# How good is the trial state?

An oxygen molecule sits 0.15 nm above a metal slab, in a mean-field model with a semilocal-type molecular energy and a wide, flat metal band. Left free, the molecule has no moment. Fixing the cell moment at $M=2$ (in $\mu_B$) adds a spring energy $(2-m)^2/(4g)$, where $m$ is the molecule's moment and $g$ the metal's states per eV and spin. The free molecule, inserted unchanged as a trial state, gives an upper bound $B$ on the energy price of this constraint.

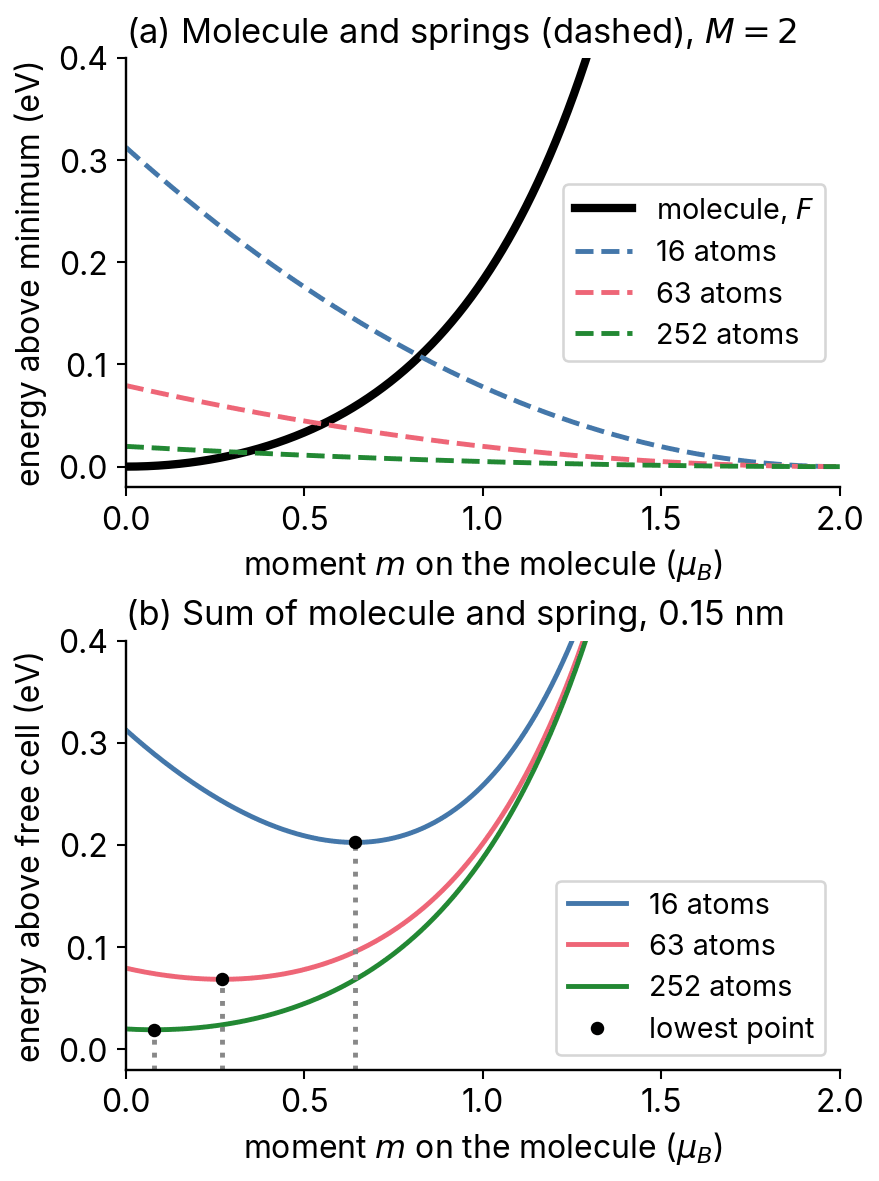

## Exercise

Relaxing the molecule lowers the energy from $B$ to the true price.

1. For 252 atoms, this gain is too small to read as a height in panel (b). Estimate it from the figure anyway.
2. Test your method on the other two slabs. Explain the sign of the larger error.

## Solution

**1.** The trial state has $m=0$, so $B$ is the curve's left-hand intercept, and $B=1/g$. The molecular energy is even in $m$ and starts flat. The initial slope therefore comes from the spring alone:

$$
\left.\frac{dE}{dm}\right|_0=-\frac{2}{2g}=-B .
$$

If the slope rises linearly to zero at the lowest point $m_*$, the gain is the area of a triangle:

$$
\Delta E\approx\tfrac12 B\,m_* .
$$

The horizontal position of the dot thus supplies the missing height. For the green curve, $B\approx0.02$ eV and $m_*\approx0.08$, so $\Delta E\approx0.0008$ eV.

**2.** For 63 atoms the triangle gives $\tfrac12(0.08)(0.27)\approx0.011$ eV, in agreement with the visible drop of about 0.01 eV. For 16 atoms it gives $\tfrac12(0.31)(0.64)\approx0.10$ eV, while the drop read directly is about 0.11 eV.

The black curve in panel (a) explains the shortfall: it steepens faster than a parabola. The total slope therefore stays more negative than the straight line assumes, and the area is larger than the triangle.

The relative gain is $\Delta E/B\approx m_*/2$. As the slab grows, the dots move towards $m=0$, so the bound becomes tight for the same reason that the molecule loses its imposed moment.